# Fluorine depth in silicon under low-energy ions: a logarithmic law kept too long

The first attempt in these notes is **wrong**. It keeps the growth law for ion-enhanced mobility at depths where thermal diffusion exceeds the exponentially small ion part. I label its equations with a W and its results with a subscript w.

## Model and question

I treat the modification step of an atomic layer etch as the growth of a planar fluorinated layer on silicon. Depth $z$ runs inward from the outer surface, the layer fills $0<z<x(t)$, and $x(0)=0$. My premises are these.

1. The layer has the volume of the silicon it replaces, and nothing is sputtered or etched during the exposure, so the surface stays at $z=0$.
2. The gas holds the concentration $C$ of mobile fluorine at $C_0$ on the surface, with the ions on or off.
3. The reaction at the interface is fast, so $C=0$ at $z=x$. It binds $N$ fluorine atoms per unit volume of new layer, and no fluorine is bound elsewhere.
4. The inward flux is $j=-D\,\partial C/\partial z$, with the diffusivity (1) below. The thermal part $D_0$ is the same with the ions on or off. The ion part has surface value $D_i>D_0$ and decay length $R$. All three are constant in time.
5. Growth is quasi-steady: at each instant $j$ is the same at every depth in the layer.

$$D(z)=D_0+D_i\,e^{-z/R}. \tag{1}$$

All five parameters are assumed: $R$ = 0.5 nm, $D_i$ = 10⁻¹¹ cm²/s, $D_0$ = 10⁻¹³ cm²/s, $C_0$ = 10²¹ cm⁻³ and $N$ = 10²³ cm⁻³. Every number below is therefore a result of this model, and I claim none of them for real silicon.

I want the depth after an exposure $t_1$ = 300 s, the depth added by doubling that exposure, and the time needed to reach a target depth $x_T$ = 8 nm.

Dividing Fick's law by $D$ and integrating across the layer at uniform $j$ gives

$$j=\frac{C_0}{\rho(x)},\qquad \rho(x)=\int_0^x\frac{dz}{D(z)}. \tag{2}$$

I call $\rho$ the diffusion resistance of the layer. The interface advances according to $N\,dx/dt=j$, so the time to reach depth $x$ is

$$T(x)=\frac{N}{C_0}\int_0^x\rho(z)\,dz. \tag{3}$$

Equations (2) and (3) hold for any positive $D(z)$. I measure how near the step comes to limiting itself by the growth exponent $n=d\ln x/d\ln t=T/(xT')$, which is $1/2$ for parabolic growth and zero for a saturated layer. My scaled variables are

$$u=\frac{x}{R},\qquad \tau=\frac{t}{t_i},\qquad t_i=\frac{NR^2}{C_0D_i},\qquad \varepsilon=\frac{D_0}{D_i}.$$

Here $t_i$ = 0.0250 s and $\varepsilon$ = 0.010.

## The attempt (wrong)

I argue that $\varepsilon\ll1$, so that I may drop the thermal term for the whole exposure:

$$D(z)=D_i\,e^{-z/R}\quad\text{at every depth the front reaches.} \tag{W1}$$

The resistance (2) becomes

$$\rho_w(x)=\frac{R}{D_i}\left(e^{u}-1\right), \tag{W2}$$

and (3) gives $T_w=t_i(e^u-1-u)$, that is,

$$e^{x/R}-1-\frac{x}{R}=\frac{C_0D_i\,t}{NR^2}=\tau. \tag{W3}$$

For $u\ll1$ the left side is $u^2/2$ to leading order, so growth starts parabolically, with $x^2\simeq2C_0D_it/N$. For long times I rewrite (W3) as $u=\ln\tau+\ln[1+(1+u)/\tau]$. The left side of (W3) is at least $u^2/2$, so $u\le\sqrt{2\tau}$ and the second logarithm tends to zero:

$$x_w\simeq R\ln\frac{C_0D_i\,t}{NR^2}\qquad(\tau\gg1). \tag{W4}$$

At $t_1$ I have $\tau$ = 12000, and I take this large value as my licence to use the logarithmic regime. My three **wrong answers** follow.

- The root of (W3) is $x_w$ = 4.697 nm, and (W4) gives 4.696 nm.
- Doubling the exposure adds 0.346 nm, close to the $R\ln2$ of (W4).
- Reaching $x_T$ takes 2.22 × 10⁵ s.

The growth exponent of (W3) is

$$n_w=\frac{e^u-1-u}{u\,(e^u-1)},$$

which is 0.106 at $t_1$ and falls as $1/u$ at large depth. I conclude, wrongly, that the step comes ever nearer to self-limiting as I lengthen it.

## The symptom

I run the same exposure with the ions off. Then $D=D_0$, the resistance is $x/D_0$, and (3) gives the thermal depth

$$x_{\mathrm{th}}=\sqrt{\frac{2C_0D_0\,t}{N}}. \tag{4}$$

At $t_1$ this is 7.75 nm, which is 1.65 times my depth with the ions on. My attempt says that adding mobility has made the layer thinner.

The model forbids this. By (1), $D(z)>D_0$ at every depth, so the resistance (2) is smaller with the ions on, and so is the time (3) to reach any given depth. Since $T$ increases with $x$, the depth at any $t>0$ must obey

$$x(t)>x_{\mathrm{th}}(t). \tag{5}$$

The flux shows the same contradiction. Through a layer of thickness $x$, (2) requires $j>C_0D_0/x$. The flux from (W2), divided by this minimum, is $u/[\varepsilon(e^u-1)]$, and at my wrong front this ratio is 0.0782 where it has to exceed 1.

To find when the violation of (5) begins, I write (4) as $\tau=u^2/(2\varepsilon)$ and equate it to (W3):

$$\frac{e^u-1-u}{u^2}=\frac{1}{2\varepsilon}.$$

The left side is a power series with positive coefficients that rises from $1/2$ without bound, so for $\varepsilon<1$ there is one crossing. It lies at a depth of 4.05 nm and a time $t_\times$ = 82.0 s. At every later time (W3) contradicts (5).

## The faulty line

The attempt consists of the quasi-steady premise, the line (W1) and two integrations. Differentiating $T_w$ returns $N\rho_w/C_0$, and differentiating $\rho_w$ returns $e^{z/R}/D_i$, so the integrations are sound.

To test the quasi-steady premise I give it up for a moment. The flux then depends on depth, with $\partial C/\partial t=-\partial j/\partial z$ in the layer and $N\,dx/dt=j(x,t)$ at the front. I weight the concentration with $\rho(z)$ and integrate by parts, using $\rho(0)=0$, $C(x,t)=0$ and $d\rho/dz=1/D$:

$$\frac{d}{dt}\int_0^x\rho\,C\,dz=-\rho(x)\,j(x,t)+\int_0^x\frac{j}{D}\,dz=-N\rho(x)\frac{dx}{dt}+C_0.$$

Integration over time from the empty start gives

$$t=T(x)+\frac{1}{C_0}\int_0^x\rho\,C\,dz. \tag{6}$$

The maximum principle for the diffusion equation, with boundary values $C_0$ and zero, keeps $C$ between these two values. With $\delta=C_0/N$, equation (6) then gives $T(x)\le t\le(1+\delta)\,T(x)$. The function $T$ is convex and vanishes at zero, so $(1+\delta)\,T(x)\le T\big((1+\delta)x\big)$. The quasi-steady depth therefore exceeds the time-dependent one by a factor between 1 and $1+\delta$ = 1.01, whatever the profile $D(z)$. That cannot account for the factor 1.65 in the symptom.

**The faulty line is (W1)**, in its claim to hold at every depth the front reaches. The inequality $\varepsilon\ll1$ compares the two terms of (1) at the surface. At depth $z$ the ratio of the term I dropped to the term I kept is

$$\frac{D_0}{D_i\,e^{-z/R}}=e^{(z-x_c)/R},\qquad x_c=R\ln\frac{D_i}{D_0}. \tag{7}$$

The two are equal at the crossover depth $x_c$ = 2.30 nm. At my wrong front the dropped term is 120 times the kept one.

The resistance is an integral of $1/D$, so it gives the greatest weight to the depths where the mobility is lowest. In (W2), with $u_w=x_w/R$, the share contributed by depths beyond $x_c$ is $(e^{u_w}-1/\varepsilon)/(e^{u_w}-1)$, which is 99.2% at $t_1$. That share of my resistance came from a region in which I had discarded the larger of the two terms.

I can also read the fault off the clock. Multiplying (W3) by $\varepsilon$ gives the ratio (7) at the wrong front as

$$\varepsilon\,e^{u_w}=\frac{t}{t_*}+\varepsilon\,(1+u_w),\qquad t_*=\frac{t_i}{\varepsilon}=\frac{NR^2}{C_0D_0}.$$

The time $t_*$ = 2.50 s does not contain $D_i$. Once $t\ge t_*$, the dropped term exceeds the kept term at the front however strong the ion enhancement is. I checked $t\gg t_i$ and omitted the second condition, $t\ll t_*$, which my exposure of 120 $t_*$ violates.

## The mended derivation

I keep both terms of (1). With $v=z/R$ the integrand of the resistance is

$$\frac{1}{D}=\frac{1}{D_i}\,\frac{e^{v}}{1+\varepsilon e^{v}}=\frac{1}{D_0}\,\frac{d}{dv}\ln\left(1+\varepsilon e^{v}\right),$$

so that

$$\rho(x)=\frac{R}{D_0}\,L(u),\qquad L(u)=\ln\frac{1+\varepsilon e^{u}}{1+\varepsilon}. \tag{8}$$

By (3), the scaled time $\theta=t/t_*$ is $\int_0^uL(v)\,dv$. I use the dilogarithm in the convention

$$\mathrm{Li}_2(-y)=-\int_0^y\frac{\ln(1+y')}{y'}\,dy',$$

which is real and negative for $y>0$. The substitution $y'=\varepsilon e^v$, with $dv=dy'/y'$, gives the mended growth law:

$$\boxed{\;\theta=\frac{C_0D_0\,t}{NR^2}=\mathrm{Li}_2(-\varepsilon)-\mathrm{Li}_2\!\left(-\varepsilon e^{u}\right)-u\ln(1+\varepsilon)\;} \tag{9}$$

Its derivative $L(u)$ is positive and increasing for $u>0$, so each time has one depth.

### Shallow layer

For $u\ll1$, equation (8) gives $L\simeq\varepsilon u/(1+\varepsilon)$. Integrating once, I find

$$x^2\simeq\frac{2C_0(D_0+D_i)\,t}{N}.$$

This is the parabola of the attempt with the full surface diffusivity in place of $D_i$. At this stage dropping $D_0$ changes $x^2$ by the factor $1+\varepsilon$.

### Front above the crossover depth

For $0\le v\le u$ the integrand of the resistance obeys

$$\frac{e^v}{1+\varepsilon e^u}\le\frac{e^v}{1+\varepsilon e^v}\le e^v.$$

Integrating twice, and writing $\varepsilon e^u=e^{(x-x_c)/R}$, I obtain

$$1\le\frac{T_w(x)}{T(x)}\le1+e^{(x-x_c)/R}. \tag{10}$$

The left inequality says that (W3) never overestimates the depth. The right one says that (W3) is recovered when $e^{(x-x_c)/R}\ll1$, and at every fixed depth in the limit $D_0\to0$. The logarithm (W4) needs $\tau\gg1$ as well, so its range is

$$t_i\ll t\ll t_*.$$

The two ends of this window differ by the factor $D_i/D_0$, here 100.

### Front at the crossover depth

I put $u=u_c=\ln(1/\varepsilon)$ in (9) and use $\mathrm{Li}_2(-1)=-\pi^2/12$. The front arrives at $x_c$ at the time

$$t_c=t_*\left[\frac{\pi^2}{12}+\mathrm{Li}_2(-\varepsilon)-u_c\ln(1+\varepsilon)\right], \tag{11}$$

which is 1.92 s. The last two terms in the bracket are negative and vanish as $\varepsilon\to0$. Raising $D_i$ at fixed $D_0$ therefore moves the crossover deeper, but cannot delay it beyond $\pi^2t_*/12$ = 2.06 s.

### Front beyond the crossover depth

For $u>u_c$ I apply the inversion formula of the dilogarithm, valid for $y>0$,

$$-\mathrm{Li}_2(-y)=\frac{\pi^2}{6}+\frac12\ln^2y+\mathrm{Li}_2(-1/y),$$

with $y=e^{u-u_c}$. I abbreviate $\lambda=\ln(1+\varepsilon)$ and $u_s=u_c+\lambda=\ln(1+1/\varepsilon)$, and complete the square:

$$\tfrac12(u-u_c)^2-\lambda u=\tfrac12(u-u_s)^2-\tfrac12\lambda^2-\lambda u_c.$$

Equation (9) becomes

$$\theta=\tfrac12(u-u_s)^2+K+\mathrm{Li}_2\!\left(-e^{u_c-u}\right), \tag{12}$$

$$K=\frac{\pi^2}{6}+\mathrm{Li}_2(-\varepsilon)-\tfrac12\lambda^2-\lambda u_c.$$

The power series of the last term in (12) alternates with decreasing terms, so its magnitude is below $e^{u_c-u}$. Dropping it for $e^{u_c-u}\ll1$ leaves

$$x\simeq x_s+\sqrt{\frac{2C_0D_0\,t}{N}-2KR^2},\qquad x_s=R\ln\left(1+\frac{D_i}{D_0}\right). \tag{13}$$

Here $K$ = 1.59 and $x_s$ = 2.31 nm. Late growth is thus parabolic again, with the thermal diffusivity, and $x-x_{\mathrm{th}}$ tends to the constant $x_s$. In the same limit (8) reads $\rho\simeq(x-x_s)/D_0$: the ions remove the resistance of a thickness $x_s$, and the rest of the layer is crossed thermally.

I can bracket the depth without a dilogarithm. From (8), $L(v)$ exceeds both zero and $v-u_s$, so $\theta>(u-u_s)^2/2$ whenever $u>u_s$. Combining this with (4), (5) and (10) gives, for all $t>0$,

$$\max\left(x_w,\,x_{\mathrm{th}}\right)\le x<x_{\mathrm{th}}+x_s. \tag{14}$$

At $t_1$ the depth must lie between 7.746 nm and 10.05 nm. The root of (9) is 10.00 nm, and (13) gives 10.00 nm. The mended depth exceeds the thermal one, so the symptom is gone.

## Size of the error

I solve (W3) and (9) at the same times and define the shortfall as $1-x_w/x$.

| $t$ (s) | $t/t_*$ | $x_w$, from (W3) (nm) | $x_{\mathrm{th}}$, ions off (nm) | $x$, from (9) (nm) | shortfall (%) |
|---|---|---|---|---|---|
| 0.1 | 0.0400 | 0.968 | 0.141 | 0.977 | 0.93 |
| 1 | 0.400 | 1.90 | 0.447 | 1.96 | 2.8 |
| 10 | 4 | 3.00 | 1.41 | 3.43 | 12 |
| 100 | 40 | 4.15 | 4.47 | 6.69 | 38 |
| 300 | 120 | 4.70 | 7.75 | 10.0 | 53 |

My three answers change as follows.

- **Depth at $t_1$.** It is 10.0 nm instead of 4.70 nm, so the attempt missed more than half of the layer. Since $x_w$ grows as $\ln t$ and $x$ as $\sqrt t$, the ratio $x_w/x$ tends to zero at long times.
- **Doubling the exposure.** It adds 3.22 nm instead of 0.346 nm, which is 9.31 times as much.
- **Time to reach $x_T$.** It is 166 s instead of 2.22 × 10⁵ s. The attempt overestimates it by a factor of 1340, because $T_w$ grows exponentially with depth where (12) grows quadratically.

The symptom appears later than the error. At $t_\times$, when $x_w$ first falls to $x_{\mathrm{th}}$, the shortfall is already 35%, and $t_\times$ is 42.8 times the crossover time (11). Passing the check (5) therefore does not establish that (W3) applies.

I compare the mended depth $x$ from (9) with the wrong depth $x_w$ from (W3) and the ions-off depth $x_{\mathrm{th}}$ from (4), plotted against exposure time on logarithmic axes with all five parameters at their assumed values. The wrong curve follows the mended one at short times and falls away from it around $t_*$ = 2.50 s, but it drops below the thermal curve only at $t_\times$ = 82.0 s. The mended curve stays above both and steepens again towards the thermal slope of $1/2$.

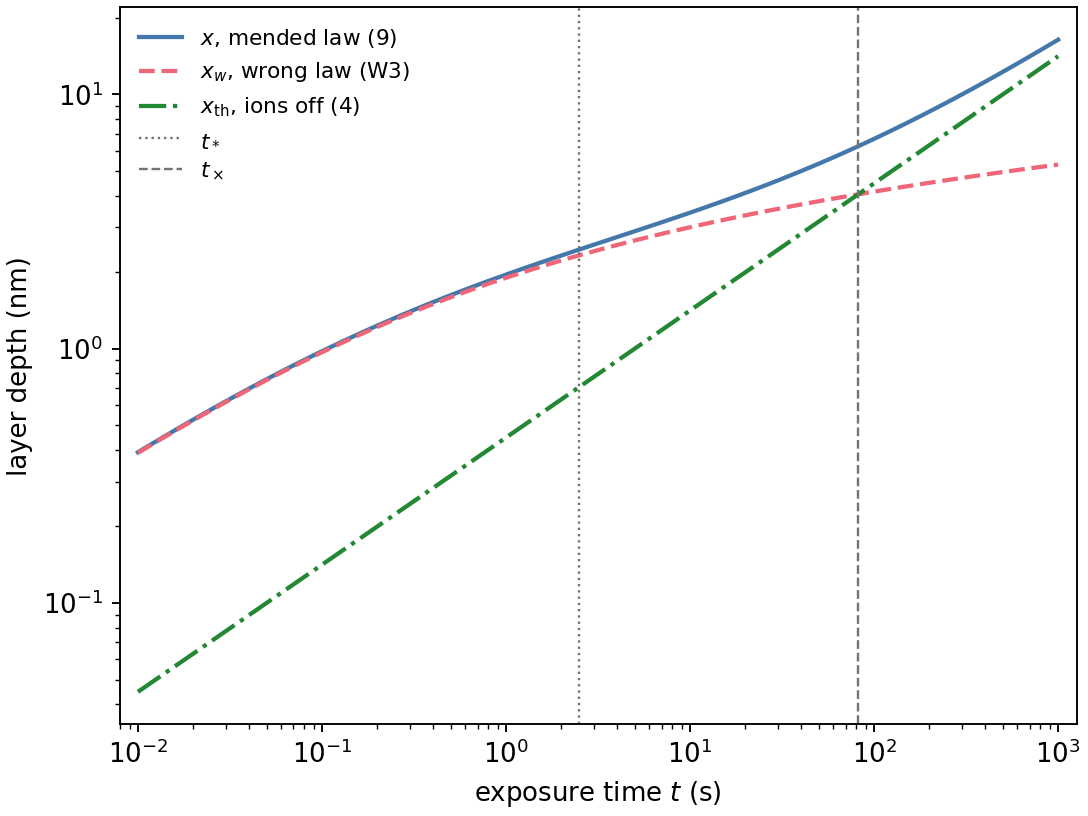

A check on the dependence on $D_i$ would also have passed. Doubling $D_i$ at $t_1$ adds 0.343 nm according to (9) and 0.346 nm according to (W3), because (13) and (W4) both contain $R\ln D_i$ when $\varepsilon\ll1$. The dependence on $D_0$ separates the two laws: doubling it adds 2.88 nm according to (9) and leaves (W3) unchanged.

My conclusion about self-limitation fails too. From (8) and (9) the growth exponent is

$$n=\frac{\theta(u)}{u\,L(u)},$$

which tends to $1/2$ both for a shallow layer and for a deep one. At $t_1$ it is 0.390, where the attempt gave 0.106. Minimising it numerically over $1\le u\le20$, I find a lowest value of 0.238, at a depth of 2.7 nm and a time of 3.8 s. By this measure the model step comes nearest to self-limiting at an exposure of the order of $t_*$, and extending it to $t_1$ makes it less so.

Finally, (10) fixes how far I may keep (W3) under premises 1 to 5. It overestimates the time to reach a depth by no more than a fraction $\eta$ as long as

$$x\le x_c+R\ln\eta.$$

For $\eta$ = 0.1 this admits depths up to 1.15 nm, which the front reaches after 0.162 s. For deeper layers I use (9), and for $e^{(x_c-x)/R}\ll1$ its limit (13).